# Static site disorder: dynamical mean-field theory and the coherent potential approximation

## Model and statement

**The Hamiltonian.** Non-interacting electrons hop on a hypercubic lattice in $d$ dimensions,

$$H=H_0+\sum_i \varepsilon_i\,|i\rangle\langle i| ,\qquad H_0=\sum_{ij}h_{ij}\,|i\rangle\langle j| .$$

Here $h_{ij}=-t_*/\sqrt{2d}$ for nearest neighbours and $h_{ij}=0$ otherwise, so that $\sum_j h_{ij}^2=t_*^2$ stays fixed as $d$ grows. The site energies $\varepsilon_i$ are real, bounded and independent. They share one distribution, which does not depend on the state of the electrons. Angle brackets around a quantity denote the average over this distribution, and $w^2$ is its variance.

In a binary alloy $\mathrm{A}_{1-x}\mathrm{B}_x$ we set $\varepsilon_i=0$ on A sites and $\varepsilon_i=\delta$ on B sites. Then $\langle\varepsilon_i\rangle=x\delta$ and $w^2=x(1-x)\delta^2$.

**The Green functions.** The resolvent of one configuration is $R(z)=(z-H)^{-1}$ with $\operatorname{Im}z>0$, and retarded functions are its values at $z=E+i0$. The averaged local Green function is $G=\langle R_{00}\rangle$, and the density of states is $\rho(E)=-\operatorname{Im}G/\pi$. Densities of states are counted per site and per spin. The clean lattice, with density of states $\rho_0$, has the local Green function

$$g(\zeta)=\int\frac{\rho_0(E')\,dE'}{\zeta-E'} .$$

**The two sets of equations.** Dynamical mean-field theory (DMFT) places one site in a bath described by a Weiss function $\mathcal G_0(z)$ and requires

$$G=\left\langle\frac{1}{\mathcal G_0^{-1}-\varepsilon_i}\right\rangle,\qquad \mathcal G_0^{-1}=\frac1G+\Sigma , \tag{1}$$

together with the lattice condition

$$G=g(z-\Sigma). \tag{2}$$

The coherent potential approximation (CPA) keeps (2) and replaces (1) by the Soven condition

$$\left\langle\frac{\varepsilon_i-\Sigma}{1-(\varepsilon_i-\Sigma)G}\right\rangle=0 . \tag{3}$$

We show that the two sets have the same solutions with $\operatorname{Im}\Sigma\le0$, and that they give the averaged Green function of $H$ for $d\to\infty$. The first route starts from a removed site, reaches (1) and (2), and deduces (3). The second starts from scattering in a medium that obeys (3) and deduces (1).

**How powers of $d$ are counted.** Both routes expand in the hopping and take $d\to\infty$ term by term. Let the distance $\ell$ between two sites be the least number of hops that joins them. A walk of $n$ hops between them has $n-\ell$ surplus hops, which cancel in pairs, and each pair can choose among $d$ axes. There are thus $O(d^{(n-\ell)/2})$ such walks, each of weight $O(d^{-n/2})$, and

$$R_{ij}=O(d^{-\ell/2}). \tag{4}$$

The estimate also holds when some sites are removed from the lattice. The number of sites at distance $\ell$ from a given one is $O(d^{\ell})$.

## First route: the cavity and self-avoiding paths

**Removing a site involves no approximation.** Let $R^{(0)}$ be the resolvent of the lattice without site $0$. Block inversion of $z-H$, with site $0$ as one block, gives

$$R_{00}=\frac{1}{z-\varepsilon_0-\Delta_0},\qquad \Delta_0=\sum_{jk}h_{0j}R^{(0)}_{jk}h_{k0}, \tag{5}$$

and, for $m\ne0$,

$$R_{0m}=R_{00}A_m,\qquad A_m=\sum_j h_{0j}R^{(0)}_{jm}. \tag{6}$$

The hybridization $\Delta_0$ does not contain $\varepsilon_0$. It does contain all the other site energies, so at this stage it is a random variable.

**Why the bath stops fluctuating.** Change one site energy $\varepsilon_m$ by $\eta$. This is a perturbation of rank one, and its Dyson series is geometric. Since $R^{(0)}$ is a symmetric matrix, $\Delta_0$ changes by

$$\frac{\eta\,A_m^2}{1-\eta R^{(0)}_{mm}} . \tag{7}$$

The amplitude $A_m$ is a sum over walks from $0$ to $m$, so it is $O(d^{-\ell/2})$ at distance $\ell$. The denominator is of order one, and the change (7) is $O(d^{-\ell})$.

The Efron–Stein inequality bounds the variance of a function of independent variables by half the sum of the mean squared changes caused by redrawing one variable at a time. The shell at distance $\ell$ contributes $O(d^{\ell})$ terms of size $O(d^{-2\ell})$. The nearest shell dominates, and the variance of $\Delta_0$ is $O(1/d)$. In the limit, $\Delta_0$ becomes a non-random function $\Delta(z)$, the same at every site.

The limit $\eta\to\infty$ in (7) removes site $m$ and changes $\Delta_0$ by $-A_m^2/R^{(0)}_{mm}$, which again vanishes for $d\to\infty$. A site therefore sees the same $\Delta$ after any fixed number of other sites have been removed.

**The impurity problem.** The single random quantity left in (5) is $\varepsilon_0$. Hence

$$G=\left\langle\frac{1}{\mathcal G_0^{-1}-\varepsilon_0}\right\rangle,\qquad \mathcal G_0^{-1}=z-\Delta(z). \tag{8}$$

This is the first half of (1). The bath depends on $z$ although the disorder is static, because $R^{(0)}$ does. The second half of (1) and the lattice condition (2) are still to be proved, since no self-energy has yet been defined.

**The bath is a function of $G$ fixed by the lattice.** Apply (6) again to $R^{(0)}_{jm}$, now removing $j$, and continue until the end point is reached. A removed site cannot be visited again. An off-diagonal element thus becomes a sum over self-avoiding paths. Each hop carries its factor $h$, and each site carries its diagonal resolvent on the lattice from which the earlier sites of the path have been removed.

For $d\to\infty$ the factor of site $k$ is $1/(z-\varepsilon_k-\Delta)$. The sites of a self-avoiding path are distinct, so these factors are independent and each averages to $G$. To leading order in $d$,

$$\langle R_{ij}\rangle=\sum_{\text{paths }i\to j}\left(-\frac{t_*}{\sqrt{2d}}\right)^{n}G^{\,n+1}, \tag{9}$$

where $n$ is the number of hops in the self-avoiding path.

The same expansion, inserted in (5), turns $\Delta$ into a sum over loops that leave site $0$, visit $n-1$ distinct other sites and return. There are $2d$ loops of two hops and $2d(2d-2)$ loops of four. In the limit,

$$\Delta=F(G),\qquad F(G)=t_*^2G+t_*^4G^3+\dots \tag{10}$$

The coefficients of $F$ count loops. They do not depend on the distribution of the site energies.

**Where the self-energy comes from.** The clean lattice at a complex energy $\zeta$ is the special case $\varepsilon_i=0$, $z=\zeta$ of the same argument. It has the same function $F$, so

$$\zeta-\frac{1}{g(\zeta)}=F\big(g(\zeta)\big).$$

Choose $\zeta$ such that $g(\zeta)=G$. The series $g=1/\zeta+\dots$ can be inverted, so this fixes $\zeta$ as a series for large $z$. Define $\Sigma=z-\zeta$, which makes (2) true. Then $\Delta=F(G)=z-\Sigma-1/G$, and

$$\mathcal G_0^{-1}=z-\Delta=\frac1G+\Sigma .$$

This completes (1). Moreover, the right side of (9) depends on the disorder through $G$ alone, so it equals the corresponding element of the clean resolvent at $\zeta$:

$$\langle R_{ij}\rangle=\big[(z-\Sigma-H_0)^{-1}\big]_{ij}.$$

The quantity $\Sigma$ is therefore the self-energy of the averaged resolvent, and it is independent of wave vector.

**No denominator vanishes.** The cavity Hamiltonian is Hermitian, so (5) gives $\operatorname{Im}\Delta\le0$ and $\operatorname{Im}\mathcal G_0^{-1}\ge\operatorname{Im}z>0$. From (8) and the Cauchy–Schwarz inequality,

$$-\operatorname{Im}G=\operatorname{Im}\mathcal G_0^{-1}\,\left\langle\left|\mathcal G_0^{-1}-\varepsilon_i\right|^{-2}\right\rangle\ \ge\ |G|^2\operatorname{Im}\mathcal G_0^{-1}.$$

The middle expression is positive, so $G\ne0$. Dividing by $|G|^2$ gives $\operatorname{Im}(1/G)\ge\operatorname{Im}\mathcal G_0^{-1}$, which is $\operatorname{Im}\Sigma\le0$. The combination $1-(\varepsilon_i-\Sigma)G$ equals $G\,(\mathcal G_0^{-1}-\varepsilon_i)$ and is nonzero as well.

**The step to the Soven condition.** Insert the second half of (1) into the quantity that is averaged in the first half:

$$\frac{1}{\mathcal G_0^{-1}-\varepsilon_i}=\frac{G}{1-(\varepsilon_i-\Sigma)G}=G+G^2\,\frac{\varepsilon_i-\Sigma}{1-(\varepsilon_i-\Sigma)G}. \tag{11}$$

The average of the left side equals $G$ if and only if the average of the last term is zero. Since $G\ne0$, this is (3). Each step can be reversed, so (1) and (3) are equivalent.

**The weak alloy from the impurity average.** Put $u=\mathcal G_0^{-1}-x\delta$ and expand (8) in $\varepsilon_0-x\delta$, whose mean is zero:

$$G=\frac1u+\frac{w^2}{u^3}+O(\delta^3),\qquad \frac1G=u-\frac{w^2}{u}+O(\delta^3).$$

Then $\Sigma=\mathcal G_0^{-1}-1/G=x\delta+w^2/u+O(\delta^3)$. To this order $1/u$ may be replaced by $G$. At $z=E+i0$,

$$\operatorname{Im}\Sigma(E)=-\pi\,x(1-x)\,\delta^2\rho(E)+O(\delta^3). \tag{12}$$

The expansion requires $|\delta/u|\ll1$. Where $g$ is smooth, (2) allows $\rho(E)$ to be replaced by $\rho_0(E-x\delta)$ at the same order.

The self-energy of a single impurity configuration is the real number $\varepsilon_0$, whose average is $x\delta$. The imaginary part in (12) arises because the Green function is averaged first and inverted afterwards.

## Second route: multiple scattering in a uniform medium

**The reference medium.** Take a complex number $\Sigma$ with $\operatorname{Im}\Sigma\le0$, for the moment arbitrary, and define

$$\bar R=(z-\Sigma-H_0)^{-1},\qquad \bar g=\bar R_{00}=g(z-\Sigma).$$

Relative to this medium, site $i$ carries the potential $v_i=\varepsilon_i-\Sigma$. The symbol $G$ keeps its meaning $\langle R_{00}\rangle$, and the equality $G=\bar g$ has to be proved.

**Summing the repeated scatterings.** Expand $R$ in the potentials $v_i$ by the Dyson equation. Each run of consecutive scatterings at one site is a geometric series, whose sum is the single-site scattering amplitude

$$\tau_i=v_i+v_i\bar g v_i+\dots=\frac{v_i}{1-v_i\bar g}.$$

Its denominator is $\bar g\,(1/\bar g+\Sigma-\varepsilon_i)$. For $\operatorname{Im}\zeta>0$ the integral that defines $g$ has a negative imaginary part, and the Cauchy–Schwarz inequality gives $\operatorname{Im}[1/g(\zeta)]\ge\operatorname{Im}\zeta$. Thus $\bar g\neq0$ and $\operatorname{Im}(1/\bar g+\Sigma)\ge\operatorname{Im}z>0$, and the denominator does not vanish.

After the runs have been summed,

$$R_{00}=\bar g+\sum_{n\ge1}\ \sum_{i_1,\dots,i_n}\bar R_{0i_1}\tau_{i_1}\bar R_{i_1i_2}\tau_{i_2}\cdots\tau_{i_n}\bar R_{i_n0},\qquad i_{k+1}\ne i_k . \tag{13}$$

Adjacent entries in the list $i_1,\dots,i_n$ differ, but a site may return later in the list.

**Fixing the medium.** Now choose $\Sigma$ to satisfy the Soven condition in the form $\langle\tau_i\rangle=0$. Since $\tau_i=v_i+\bar g\,v_i\tau_i$, the condition reads

$$\Sigma=\langle\varepsilon_i\rangle+\bar g\,\langle v_i\tau_i\rangle .$$

Because $\bar g=O(1/z)$, this determines each coefficient of $\Sigma$ in powers of $1/z$ from the earlier ones.

**Which terms the condition removes.** If a site occurs once in a list, its amplitude is independent of all the other factors, and the term averages to zero. If it occurs twice, the average contains $\langle\tau_i^2\rangle$, which the condition does not set to zero. The shortest list that survives is $i,j,i,j$. The condition $\langle\tau_i\rangle=0$ by itself therefore does not give $G=\bar g$. We need to show that the surviving lists drop out for $d\to\infty$.

**Leading walks do not interleave.** Expand each $\bar R$ in (13) in hops, at fixed $\Sigma$ and $\tau_i$. A term becomes a closed walk from site $0$ on which the scattering events are marked. A closed walk of $2p$ hops has weight $O(d^{-p})$ and uses each of its axes an even number of times. The walks that use $q$ different axes number $O(d^{q})$, with $q\le p$. A contribution of order one thus needs $q=p$: each axis in the walk is used twice, for one hop and its reverse. Call these two hops partners.

Such a walk is at the same site at two moments if and only if every hop between those moments has its partner between them too. Suppose that it visits sites in the order $i,j,i,j$. The stretch between the two visits to $i$ contains the partners of all its hops, and so does the stretch between the two visits to $j$. Their overlap then has the same property. The overlap runs from the first visit to $j$ to the second visit to $i$, so $j=i$. Hence visits to two different sites do not interleave in a walk of leading order.

**Without interleaving, some site occurs once.** Add the starting and ending point to the list, which becomes $0,i_1,\dots,i_n,0$. Suppose that it contains a site other than $0$, and take an unbroken run of such sites bounded by two entries $0$. No site of the run can occur outside it, since that site would interleave with $0$.

If no site repeats within the run, each of its sites occurs once in the whole list. Otherwise take the closest pair of equal entries in the run. Adjacent entries differ, so some site $j$ lies between them. It cannot recur between them, because that would give a closer pair. It cannot recur outside them, because that would be interleaving. In both cases a site other than $0$ occurs once, and the average over its energy removes the term.

**The impurity problem emerges.** Hold $\varepsilon_0$ fixed and average (13) over all other sites. For $d\to\infty$ every list that contains a site other than $0$ has dropped out. What remains is the term without scattering and the term with the single amplitude $\tau_0$:

$$\langle R_{00}\rangle_{\varepsilon_0\ \text{fixed}}=\bar g+\bar g\,\tau_0\,\bar g=\frac{1}{1/\bar g+\Sigma-\varepsilon_0}. \tag{14}$$

Now average over $\varepsilon_0$. The middle expression gives $G=\bar g$, which is (2) and turns $\langle\tau_i\rangle=0$ into (3). The last expression then gives

$$G=\left\langle\frac{1}{1/G+\Sigma-\varepsilon_0}\right\rangle ,$$

which is (1). The Weiss function is thereby identified as the local Green function of the medium with the potential $\Sigma$ taken off one site. Conversely, if (1) and (2) hold, the last expression in (14) averages to $\bar g$, and the middle one gives $\langle\tau_0\rangle=0$.

**The weak alloy from the Soven condition.** For the binary alloy, (3) is

$$(1-x)\,\frac{-\Sigma}{1+\Sigma G}+x\,\frac{\delta-\Sigma}{1-(\delta-\Sigma)G}=0 .$$

Clearing the denominators gives

$$\Sigma=x\delta+\Sigma\,(\delta-\Sigma)\,G. \tag{15}$$

With $\Sigma=x\delta+s$ this becomes $s=G\,[x(1-x)\delta^2+(1-2x)\delta s-s^2]$. We take the root that vanishes with $\delta$ and iterate at fixed $G$:

$$\Sigma=x\delta+x(1-x)\delta^2G+x(1-x)(1-2x)\delta^3G^2+O(\delta^4). \tag{16}$$

With $\operatorname{Im}G=-\pi\rho$ and $\operatorname{Im}G^2=-2\pi\rho\operatorname{Re}G$,

$$\operatorname{Im}\Sigma=-\pi x(1-x)\delta^2\rho\,\big[1+2(1-2x)\,\delta\operatorname{Re}G\big]+O(\delta^4).$$

This reproduces (12) and supplies its first correction. That correction vanishes at $x=1/2$ and wherever $\operatorname{Re}G=0$.

**What is left at finite $d$.** Let $\Sigma$ solve $\langle\tau_i\rangle=0$ with the function $g$ of the finite-dimensional lattice. Every surviving list has at least four amplitudes, each of order $\delta$. The difference between $\langle R\rangle$ and $\bar R$ therefore starts at order $\delta^4$, and (12) holds at finite $d$ as well, at energies where the expansion in $\delta$ exists.

The difference can be evaluated for large $z$. There $\bar g\simeq1/z$, $\bar R_{ij}\simeq h_{ij}/z^2$ for neighbours, and $\langle\tau_i^2\rangle\simeq w^2$. The leading lists are $0,j,0,j$ and $j,0,j,0$, with $j$ one of the $2d$ neighbours of $0$. Each contains one diagonal and four off-diagonal propagators, so

$$G-\bar g=2\sum_j\frac{h_{0j}^4\,w^4}{z^9}+O(z^{-10})=\frac{t_*^4w^4}{d\,z^9}+O(z^{-10}). \tag{17}$$

## A consequence: the residual resistivity of a model alloy line

**A case in closed form.** Adopt (1) and (2) for a model band with the semicircular density of states $\rho_0(E)=2\sqrt{D^2-E^2}/(\pi D^2)$ for $|E|<D$. Its Green function is $g(\zeta)=2\big(\zeta-\sqrt{\zeta^2-D^2}\big)/D^2$, on the branch with $g\simeq1/\zeta$ at large $\zeta$. It obeys $\zeta-1/g=D^2g/4$, so $\Delta=D^2G/4$.

Take $x=1/2$ and the band centre $E=\delta/2$. Write $G=-iy$ with $y>0$ and $b=D^2y/4$, so that $\mathcal G_0^{-1}=\delta/2+ib$. Equation (1) becomes $y=b/(b^2+\delta^2/4)$, whence $b=\tfrac12\sqrt{D^2-\delta^2}$ for $|\delta|<D$. From $\Sigma=\mathcal G_0^{-1}-1/G$,

$$\Sigma=\frac{\delta}{2}-\frac{i\,\delta^2}{2\sqrt{D^2-\delta^2}}. \tag{18}$$

With $\rho_0(0)=2/(\pi D)$, the weak-alloy formula (12) gives $\operatorname{Im}\Sigma=-\delta^2/(2D)$. The full value (18) is larger in magnitude by the factor $(1-\delta^2/D^2)^{-1/2}$.

**From the self-energy to a transport rate.** Consider a three-dimensional metal line at zero temperature, with substitutional disorder as its sole source of scattering. We assume weak scattering, the Boltzmann equation, and an isotropic band with Fermi velocity $v_F$.

On $N$ sites, the mean squared matrix element of the disorder between two different Bloch states is $x(1-x)\delta^2/N$, independent of both wave vectors. The golden rule gives the total scattering rate

$$\Gamma=\frac{2\pi}{\hbar}\,x(1-x)\,\delta^2\rho_F=-\frac{2\operatorname{Im}\Sigma}{\hbar},$$

where $\rho_F=\rho_0(E_F-x\delta)$ and $E_F$ is the Fermi energy. An electric field changes the distribution by a term that is odd in the wave vector. Scattering into a state sums this term over the Fermi surface with constant weight, which gives zero. The current therefore relaxes at the rate $\Gamma$ itself.

With volume $\Omega$ per site, elementary charge $e$ and two spin directions, the conductivity is $2e^2\rho_Fv_F^2/(3\Omega\Gamma)$. The density of states cancels, and the residual resistivity is

$$\varrho_{\rm res}=\frac{3\pi\,\Omega\,\delta^2}{\hbar\,e^2v_F^2}\;x(1-x). \tag{19}$$

If $\Omega$, $\delta$ and $v_F$ do not depend on composition, this is Nordheim's rule $\varrho_{\rm res}\propto x(1-x)$.

**Numbers for the model.** We assume the semicircular band with $D=$ 4 eV and the Fermi level at its centre. We also assume $\delta=$ 0.5 eV, $\Omega=$ 0.015 nm³ and $v_F=$ 1.0 × 10⁶ m/s at every composition. Equations (12) and (19) give the following values, which belong to the model and to no particular alloy.

| $x$ | $-\operatorname{Im}\Sigma$ (meV) | mean free path $v_F/\Gamma$ (nm) | $\varrho_{\rm res}$ (Ω m) |
|---|---|---|---|
| 0.1 | 11.2 | 29.3 | 3.02 × 10⁻⁸ |
| 0.3 | 26.2 | 12.5 | 7.04 × 10⁻⁸ |
| 0.5 | 31.2 | 10.5 | 8.38 × 10⁻⁸ |

At $x=1/2$ the closed form (18) gives $-\operatorname{Im}\Sigma=$ 31.5 meV, which exceeds the weak-alloy value by 0.79 %.

The site-energy difference $\delta$ is varied in the plot, which compares $-\operatorname{Im}\Sigma$ from the closed form (18) with the weak-alloy value $\delta^2/(2D)$ at the band centre, for $x=1/2$ and $D=$ 4 eV. The two curves stay close for $\delta\ll D$, and at $\delta=D/2$ the closed form is larger by 15 %. It diverges as $\delta\to D$, where the density of states at the band centre goes to zero, while the weak-alloy value remains finite.

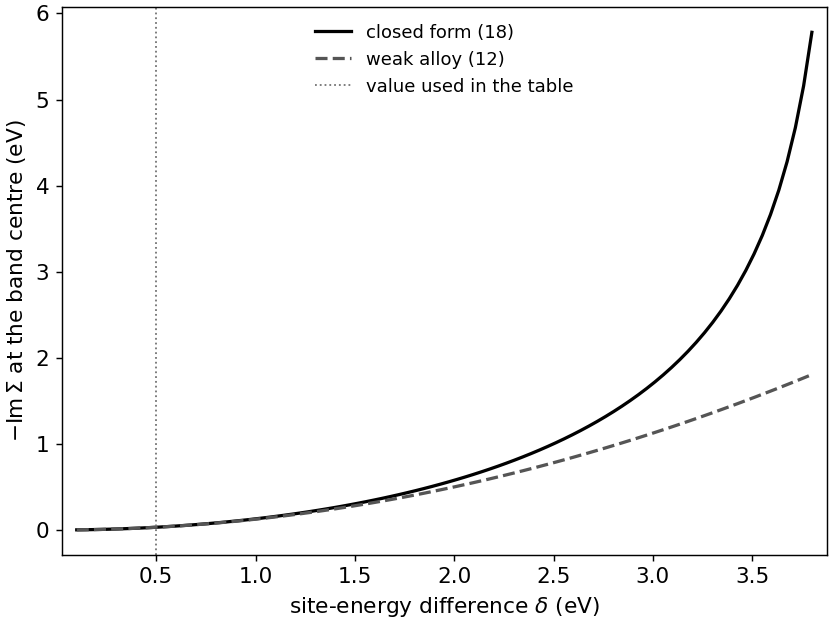

## What each route assumes

**Premises common to both.** The electrons do not interact, and there is one orbital per site. The disorder is static and sits in the site energies, while the hopping is not random. The site energies are bounded, independent and identically distributed. The hopping scales as $d^{-1/2}$, and the limit $d\to\infty$ is taken term by term in the hopping expansion. The resulting equations are continued from large $z$ to the upper half plane, and $z\to E+i0$ is taken after the limit in $d$.

**The cavity route.** It uses independence twice: in the variance bound for $\Delta_0$, and in factorizing the average along a self-avoiding path. It uses large $d$ to make the hybridization non-random and insensitive to the removal of a few sites. It assumes no form for the self-energy. A local $\Sigma$ follows because the alloy and the clean lattice share the loop function $F$, and the Soven condition follows from (11).

**The scattering route.** It starts from a uniform, site-diagonal reference medium and imposes the Soven condition on it. It uses independence to factor out the amplitude of a site that occurs once. It uses large $d$ to exclude interleaved visits, and it needs no statement about the fluctuations of a bath. The equality $G=\bar g$ and the impurity problem (1) are its results.

**The equivalence itself.** Identity (11) needs nonzero denominators and makes no use of $d$, of the strength of the disorder or of the shape of its distribution. When (2) is adopted on a lattice of finite dimension, DMFT and the CPA therefore still give the same $G$ and $\Sigma$. On the hypercubic lattice both then differ from the averaged Green function of $H$ by (17) at large $z$.

**The weak-alloy formulas.** Equation (12) needs in addition $|\delta/u|\ll1$, with $u=\mathcal G_0^{-1}-x\delta$, and a smooth $g$ at the energy considered if $\rho$ is replaced by $\rho_0$. Equation (19) further needs Boltzmann transport at zero temperature in an isotropic band.